# Electron force field energies of one- and two-electron atoms

In the electron force field each electron is a Gaussian wave packet with a centre and a size, and the energy is an ordinary function of these variables. I derive this function for one electron, and for two electrons of opposite spin, around a nucleus of charge $Z$. I then minimise it over all centres and sizes. The minima give the size of a two-electron core and its ionisation energy.

## 1. Premises and conventions

I use atomic units, $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$. Lengths are then in bohr, $a_0$ = 0.52918 Å, and energies in hartree, $E_h$ = 27.211 eV. The zero of energy is the state with all particles at rest and infinitely far apart.

**P1. Hamiltonian.** The nucleus is a point charge $Z$, a positive integer, fixed at the origin. The electrons are non-relativistic and interact through Coulomb forces. For one and for two electrons,

$$
H_1=-\tfrac12\nabla^2-\frac{Z}{r},\qquad H_2=H_1(1)+H_1(2)+\frac{1}{r_{12}},
$$

where $r_{12}=|\mathbf r_1-\mathbf r_2|$.

**P2. Packets.** Each electron occupies a real, spherical Gaussian with centre $\mathbf R$ and size $s>0$,

$$
\psi(\mathbf r)=\left(\frac{2}{\pi s^2}\right)^{3/4}\exp\!\left(-\frac{|\mathbf r-\mathbf R|^2}{s^2}\right). \tag{1}
$$

With this convention $s$ is the distance from the centre at which the amplitude has fallen by the factor $\exp(-1)$.

**P3. Energy function.** The force field energy is the expectation value of the Hamiltonian. For two electrons I take the Slater determinant of one spin-up packet $\psi_1$ and one spin-down packet $\psi_2$. I add no fitted Pauli term for this opposite-spin pair.

**P4. State of the atom.** The energy of an atom or ion is the minimum of the energy function over all centres and sizes. The ionisation energy is the difference between the separately minimised one-electron and two-electron energies.

The two spin orbitals of P3 are orthonormal through their spin factors, whatever the overlap of their spatial parts. The Slater–Condon rules for orthonormal spin orbitals therefore apply. They give two one-electron energies, plus a Coulomb integral, minus an exchange integral. The exchange integral contains the overlap of the up and down spin functions and vanishes. What remains is

$$
E_2=\langle\psi_1|H_1|\psi_1\rangle+\langle\psi_2|H_1|\psi_2\rangle+J,
\qquad
J=\iint\frac{\psi_1^2(\mathbf r_1)\,\psi_2^2(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2. \tag{2}
$$

I thus need three quantities: the kinetic energy of a packet, its attraction to a point charge, and the repulsion between two packets.

## 2. Normalisation, radius and kinetic energy

For $b>0$ I use the integrals

$$
\int_0^\infty r^2e^{-br^2}dr=\frac{\sqrt\pi}{4b^{3/2}},\qquad
\int_0^\infty r^4e^{-br^2}dr=\frac{3\sqrt\pi}{8b^{5/2}}.
$$

They follow from $\int_0^\infty e^{-br^2}dr=\tfrac12\sqrt{\pi/b}$ by applying $-d/db$ once and twice. In this section and the next, $r$ is measured from the centre of the packet. The probability density belonging to (1) is

$$
n_s(r)=\left(\frac b\pi\right)^{3/2}e^{-br^2},\qquad b=\frac{2}{s^2}. \tag{3}
$$

The first integral gives $4\pi\int_0^\infty n_s r^2dr=1$, so the packet is normalised. The second gives the mean square radius,

$$
\langle r^2\rangle=4\pi\left(\frac b\pi\right)^{3/2}\frac{3\sqrt\pi}{8b^{5/2}}=\frac{3}{2b}=\frac{3s^2}{4},
\qquad r_{\rm rms}=\frac{s\sqrt3}{2}. \tag{4}
$$

The density factorises into three identical Cartesian Gaussians, so each coordinate has the variance $s^2/4$.

For the kinetic energy I integrate by parts, which turns $-\tfrac12\int\psi\nabla^2\psi\,d^3r$ into $\tfrac12\int|\nabla\psi|^2d^3r$. The surface term vanishes because the packet decays at infinity. The gradient is radial, with $d\psi/dr=-(2r/s^2)\psi$, and so

$$
T(s)=\frac12\cdot\frac{4}{s^4}\,\langle r^2\rangle=\frac{3}{2s^2}. \tag{5}
$$

This term does not depend on the centre, and it grows without bound as the packet shrinks.

## 3. The two Coulomb terms

### A packet and a point charge

Let $V(R,s)$ be the mean inverse distance between an electron in a packet of size $s$ and a point at distance $R$ from the packet's centre. The density is spherical, so Newton's shell theorem applies. A shell of radius $r<R$ acts as if its charge sat at the centre, and a shell with $r>R$ contributes its charge divided by $r$:

$$
V(R,s)=\frac{4\pi}{R}\int_0^R n_s\,r^2\,dr+4\pi\int_R^\infty n_s\,r\,dr. \tag{6}
$$

Since $re^{-br^2}$ is the derivative of $-e^{-br^2}/(2b)$, the outer part equals $2\sqrt{b/\pi}\,e^{-bR^2}$. The same antiderivative lets me integrate the inner part by parts:

$$
\frac{4\pi}{R}\int_0^R n_s\,r^2\,dr
=2\sqrt{\frac b\pi}\left[-e^{-bR^2}+\frac1R\int_0^Re^{-br^2}dr\right].
$$

The first term in the bracket cancels the outer part. In the remaining integral I substitute $r=Rst$ and define

$$
\kappa=\sqrt{8/\pi}.
$$

With $\operatorname{erf}x=(2/\sqrt\pi)\int_0^xe^{-y^2}dy$, I obtain two equivalent forms,

$$
V(R,s)=\frac1R\operatorname{erf}\!\left(\frac{\sqrt2\,R}{s}\right)=\kappa\int_0^{1/s}e^{-2R^2t^2}\,dt. \tag{7}
$$

The integral form is regular at $R=0$, where it gives

$$
V(0,s)=\frac{\kappa}{s}. \tag{8}
$$

A packet centred at distance $R$ from the nucleus has the attraction energy $-ZV(R,s)$.

### Two packets

In the integral $J$ of (2) the positions $\mathbf r_1$ and $\mathbf r_2$ are independent Gaussian variables. By the convolution theorem for Gaussians their difference is again Gaussian, with the difference of the means and the sum of the variances. The vector $\mathbf r_1-\mathbf r_2$ therefore has the mean $\mathbf R_1-\mathbf R_2$ and the variance $(s_1^2+s_2^2)/4$ in each component.

This is the density (3) of a single packet of size $w=\sqrt{s_1^2+s_2^2}$, centred at distance $R_{12}=|\mathbf R_1-\mathbf R_2|$ from the origin. The integral $J$ is the mean inverse distance from the origin in that density, which I have just calculated:

$$
J=V(R_{12},w),\qquad w=\sqrt{s_1^2+s_2^2}. \tag{9}
$$

### The energy functions

Collecting (2), (5), (7) and (9), and writing $R_i=|\mathbf R_i|$, I have

$$
E_1(R,s)=\frac{3}{2s^2}-ZV(R,s), \tag{10}
$$

$$
E_2=E_1(R_1,s_1)+E_1(R_2,s_2)+V(R_{12},w). \tag{11}
$$

## 4. One electron

At fixed size the integrand in (7) decreases strictly with $R$ for every $t>0$. The attraction is therefore strongest when the packet is centred on the nucleus, and by (8)

$$
E_1(0,s)=\frac{3}{2s^2}-\sqrt{\frac8\pi}\,\frac Zs. \tag{12}
$$

This is a quadratic in the inverse size. The same form recurs below, so I complete the square once for general $\alpha>0$ and $\beta>0$:

$$
\alpha x^2-\beta x=\alpha\left(x-\frac{\beta}{2\alpha}\right)^2-\frac{\beta^2}{4\alpha}. \tag{13}
$$

The global minimum over $x>0$ lies at $x=\beta/(2\alpha)$ and has the value $-\beta^2/(4\alpha)$. At that point the quadratic term equals $\beta^2/(4\alpha)$ and the linear term equals $-\beta^2/(2\alpha)$. When these two terms are the kinetic and the potential energy, the minimum thus obeys the virial relations: the kinetic energy is $-E$ and the potential energy is $2E$.

For (12) I set $x=1/s$, $\alpha=3/2$ and $\beta=Z\kappa$. Then $1/s=Z\kappa/3$ and the energy is $-Z^2\kappa^2/6$, that is,

$$
\boxed{\;s_{\rm one}=\frac3Z\sqrt{\frac\pi8},\qquad E_{\rm one}=-\frac{4Z^2}{3\pi}\;} \tag{14}
$$

## 5. Two electrons: the centres

The function (11) depends on eight variables, namely two centres and two sizes. Separating the centres lowers the repulsion but also weakens the attraction, so I have to compare the two changes.

I define the decrease of a Coulomb integral on displacement,

$$
\Delta(R,s)=V(0,s)-V(R,s)=\kappa\int_0^{1/s}q(2R^2t^2)\,dt,\qquad q(y)=1-e^{-y}. \tag{15}
$$

It is zero at $R=0$ and positive for $R>0$. For $R>0$ it also decreases strictly with $s$, because a larger size shortens the range of a positive integrand. Let $E_2^{\rm c}(s_1,s_2)$ be the energy with both packets centred on the nucleus. At the same sizes, (11) gives

$$
E_2-E_2^{\rm c}=Z\left[\Delta(R_1,s_1)+\Delta(R_2,s_2)\right]-\Delta(R_{12},w). \tag{16}
$$

I bound the last term in three steps.

First, the parallelogram law $|\mathbf R_1-\mathbf R_2|^2+|\mathbf R_1+\mathbf R_2|^2=2R_1^2+2R_2^2$ implies $R_{12}^2\le2R_1^2+2R_2^2$.

Second, $q$ is increasing, and for $y,y'\ge0$ multiplying out shows that

$$
q(y)+q(y')-q(y+y')=q(y)\,q(y')\ge0.
$$

Hence $q(y+y')\le q(y)+q(y')$, and in particular $q(2y)\le2q(y)$. Together with the first step this yields

$$
q(2R_{12}^2t^2)\le q(4R_1^2t^2+4R_2^2t^2)\le2q(2R_1^2t^2)+2q(2R_2^2t^2).
$$

Third, I multiply by $\kappa$, integrate from $0$ to $1/w$, and use the fact that $w$ exceeds both $s_1$ and $s_2$:

$$
\Delta(R_{12},w)\le2\left[\Delta(R_1,w)+\Delta(R_2,w)\right]\le2\left[\Delta(R_1,s_1)+\Delta(R_2,s_2)\right].
$$

The last inequality is strict unless $R_1=R_2=0$. Inserting the bound in (16), I find

$$
E_2-E_2^{\rm c}\ge(Z-2)\left[\Delta(R_1,s_1)+\Delta(R_2,s_2)\right], \tag{17}
$$

again with strict inequality unless both centres are at the nucleus. For $Z\ge2$ any displacement therefore raises the energy, whatever the two sizes. The search for the minimum reduces to concentric packets on the nucleus.

## 6. Two electrons: the sizes

With both centres at the origin, (8) and (11) give

$$
E_2^{\rm c}=\frac32\left(\frac1{s_1^2}+\frac1{s_2^2}\right)-Z\kappa\left(\frac1{s_1}+\frac1{s_2}\right)+\frac{\kappa}{\sqrt{s_1^2+s_2^2}}. \tag{18}
$$

To separate the overall scale from the ratio of the sizes, I write the inverse sizes in polar form,

$$
\frac1{s_1}=\rho\cos\theta,\qquad\frac1{s_2}=\rho\sin\theta,\qquad\rho>0,\quad0<\theta<\frac\pi2.
$$

The kinetic term becomes $3\rho^2/2$. Since $s_1^2+s_2^2=1/(\rho\cos\theta\sin\theta)^2$, the repulsion becomes $\kappa\rho\cos\theta\sin\theta$. I now introduce

$$
u=\cos\theta+\sin\theta,\qquad\cos\theta\sin\theta=\frac{u^2-1}{2}.
$$

Because $u=\sqrt2\sin(\theta+\pi/4)$, its range is $1<u\le\sqrt2$. The upper end corresponds to equal sizes. The lower end is approached when one packet becomes infinitely larger than the other. In these variables

$$
E_2^{\rm c}=\frac32\rho^2-\kappa\,g(u)\,\rho,\qquad g(u)=Zu-\frac{u^2-1}{2}. \tag{19}
$$

The function $g$ is concave, with the end values $g(1)=Z$ and $g(\sqrt2)=\sqrt2Z-\tfrac12$. Both are positive for $Z\ge1$, so $g$ is positive over the whole range and (13) applies. The best scale at fixed $u$ is $\rho=\kappa g/3$, and the energy there is

$$
\min_\rho E_2^{\rm c}=-\frac{\kappa^2g(u)^2}{6}=-\frac{4}{3\pi}\left[g(u)\right]^2. \tag{20}
$$

The lowest energy belongs to the largest $g$. To locate it I factorise the difference

$$
g(\sqrt2)-g(u)=\left(\sqrt2-u\right)\left(Z-\frac{\sqrt2+u}{2}\right). \tag{21}
$$

The second factor is at least $Z-\sqrt2$, which is positive for $Z\ge2$. For these charges $g$ is largest at $u=\sqrt2$, and the two packets have the same size.

For $Z=1$ I find instead $g(1)-g(u)=(u-1)^2/2$, which is positive over the whole range. By (20) and (14), every pair of packets centred on the nucleus then lies above $E_{\rm one}$. Such packets do not bind H⁻ against the loss of an electron.

How does the binding of the second electron depend on the ratio of the two sizes? The figure shows the energy (20) of two packets centred on the nucleus, in units of $|E_{\rm one}|$ for the same charge, against $s_1/s_2$ for $Z=1$, 2, 3 and 6. All curves approach $E_{\rm one}$ when one packet becomes much larger than the other, but those for $Z\ge2$ lie below this level with their minimum at equal sizes, whereas the curve for $Z=1$ lies above it and has a maximum there.

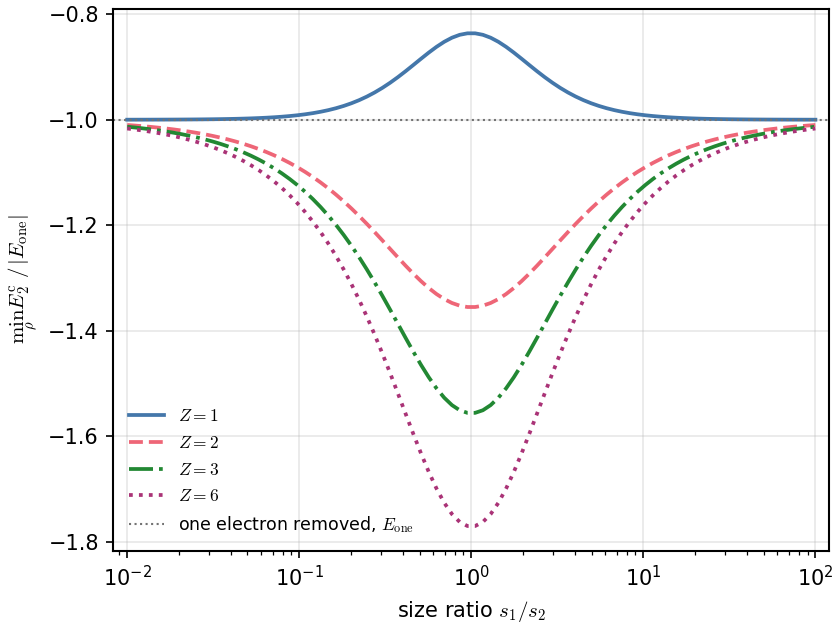

## 7. The spin-paired concentric pair

I set $s_1=s_2=s$ in (18). The repulsion is $\kappa/(s\sqrt2)=2/(\sqrt\pi\,s)$ and the attraction is $-2Z\kappa/s=-4\sqrt2Z/(\sqrt\pi\,s)$, so

$$
E_2^{\rm c}(s,s)=\frac{3}{s^2}-\frac{2Z\kappa}{s}+\frac{2}{\sqrt\pi\,s}
=\frac{3}{s^2}-\frac{2\left(2\sqrt2Z-1\right)}{\sqrt\pi\,s}. \tag{22}
$$

This is (13) with $x=1/s$, $\alpha=3$ and $\beta=2(2\sqrt2Z-1)/\sqrt\pi$. The minimum lies at $s=6/\beta$ and has the value $-\beta^2/12$:

$$
\boxed{\;s_{\rm pair}=\frac{3\sqrt\pi}{2\sqrt2Z-1},\qquad E_{\rm pair}=-\frac{\left(2\sqrt2Z-1\right)^2}{3\pi}\;} \tag{23}
$$

Putting $g=\sqrt2Z-\tfrac12$ in (20) gives the same energy. Under P1–P4 and for $Z\ge2$, sections 5 and 6 show that (23) is the global minimum over all eight variables. For $Z=1$ it is the minimum under the constraint of equal packets centred on the nucleus.

The result for $Z\ge2$ survives one relaxation of P3. An added Pauli term that is non-negative, and that vanishes for two coincident packets of equal size, lowers no configuration and leaves the minimising one unchanged. It therefore gives (23) as well.

I can also write the result in terms of a screened charge,

$$
Z_{\rm eff}=Z-\frac{1}{2\sqrt2},\qquad
s_{\rm pair}=\frac{3}{Z_{\rm eff}}\sqrt{\frac\pi8},\qquad
E_{\rm pair}=-\frac{8Z_{\rm eff}^2}{3\pi}. \tag{24}
$$

Comparison with (14) shows that the pair has the size and the total energy of two independent packets bound to the charge $Z_{\rm eff}$. The screening constant $1/(2\sqrt2)$ does not depend on $Z$. The repulsion enlarges each packet by the factor $s_{\rm pair}/s_{\rm one}=Z/Z_{\rm eff}$.

## 8. Ionisation energy

For $Z\ge2$, P4 with (14) and (23) gives

$$
I=E_{\rm one}-E_{\rm pair}=\frac{\left(2\sqrt2Z-1\right)^2-4Z^2}{3\pi}=\frac{4Z^2-4\sqrt2Z+1}{3\pi}. \tag{25}
$$

The numerator equals $(2Z-\sqrt2)^2-1$. It is positive for $Z\ge2$, so the pair is bound.

I split the ionisation into two stages. In the first, one electron is removed while the other keeps the size $s_{\rm pair}$, at the cost $I_{\rm frozen}=E_1(0,s_{\rm pair})-E_{\rm pair}$. In the second, the remaining packet contracts to $s_{\rm one}$. By (13) this releases the energy

$$
E_1(0,s_{\rm pair})-E_{\rm one}=\frac32\left(\frac1{s_{\rm pair}}-\frac1{s_{\rm one}}\right)^2=\frac{\kappa^2}{6}\left(Z-Z_{\rm eff}\right)^2=\frac1{6\pi}.
$$

The relaxation energy is thus independent of $Z$, and

$$
I=I_{\rm frozen}-\frac{1}{6\pi}. \tag{26}
$$

## 9. Comparison with the Hamiltonians of P1

The ground state of $H_1$ is the hydrogenic orbital $\sqrt{Z^3/\pi}\,e^{-Zr}$, with energy $-Z^2/2$. By (14) the Gaussian packet recovers the fraction $8/(3\pi)$ = 0.849 of this binding energy at every $Z$.

By the variational principle, $E_{\rm one}$ and $E_{\rm pair}$ are upper bounds on the ground-state energies of $H_1$ and $H_2$. That does not fix the sign of the error in their difference, so I derive a separate bound.

As a trial state for $H_2$ I put both electrons, with opposite spins, in the hydrogenic orbital. Applied to the density $(Z^3/\pi)e^{-2Zr}$, the shell formula (6) gives the potential $[1-(1+Zr)e^{-2Zr}]/r$. The repulsion in this state is then

$$
4Z^3\int_0^\infty r\left[e^{-2Zr}-(1+Zr)e^{-4Zr}\right]dr=Z\left(1-\frac14-\frac18\right)=\frac{5Z}{8}.
$$

The ground-state energy of $H_2$ is consequently at most $-Z^2+5Z/8$. Let $I_{\rm S}$ be the ionisation energy defined by the Schrödinger ground states of $H_1$ and $H_2$. It obeys

$$
I_{\rm S}\ge I_{\rm low}=\frac{Z^2}{2}-\frac{5Z}{8}. \tag{27}
$$

Subtracting (25) from this bound leaves

$$
D(Z)=I_{\rm low}-I=\left(\frac12-\frac{4}{3\pi}\right)Z^2-\left(\frac58-\frac{4\sqrt2}{3\pi}\right)Z-\frac1{3\pi}. \tag{28}
$$

The leading coefficient is positive, so $D$ is convex. At $Z=2$ its value is 0.147 hartree and its slope is 0.278 hartree per unit charge. Both are positive, so $D$ stays positive for all larger $Z$. For $Z\ge2$ the force field ionisation energy therefore lies below $I_{\rm S}$ by at least $D(Z)$.

## 10. Numerical illustration: the C⁴⁺ core

The ion C⁴⁺ consists of a carbon nucleus, $Z$ = 6, and two electrons. The condition $Z\ge2$ is met, so (23) is its global minimum. Removing one electron leaves C⁵⁺, which is described by (14). I take the radii from (4) and the separate energy terms from (12) and (22), each at its optimal size.

| Quantity | C⁴⁺ (two electrons) | C⁵⁺ (one electron) |
|---|---|---|
| Size $s$ (bohr) | 0.3329 | 0.3133 |
| Size $s$ (Å) | 0.1762 | 0.1658 |
| Radius $r_{\rm rms}$ (Å) | 0.1526 | 0.1436 |
| Kinetic energy (hartree) | 27.063 | 15.279 |
| Nuclear attraction (hartree) | -57.514 | -30.558 |
| Electron repulsion (hartree) | 3.389 | 0 |
| Total energy (hartree) | -27.063 | -15.279 |

In both columns the kinetic energy is the negative of the total energy, as (13) requires. The screened charge (24) is $Z_{\rm eff}$ = 5.646, which makes the packets of the pair 6.26 % larger than the single packet of C⁵⁺.

Removing one electron at frozen size costs 322.09 eV, and the contraction of the remaining packet returns 1.44 eV. The bound (27) is $I_{\rm low}$ = 387.76 eV, so by (28) the force field falls short of the Schrödinger ionisation energy by at least 67.1 eV.

Under P1–P4 the C⁴⁺ core has the size $s_{\rm pair}$ = **0.333 bohr**, or 0.176 Å, and by (25) the ionisation energy $I$ = 11.784 hartree, or **320.65 eV**.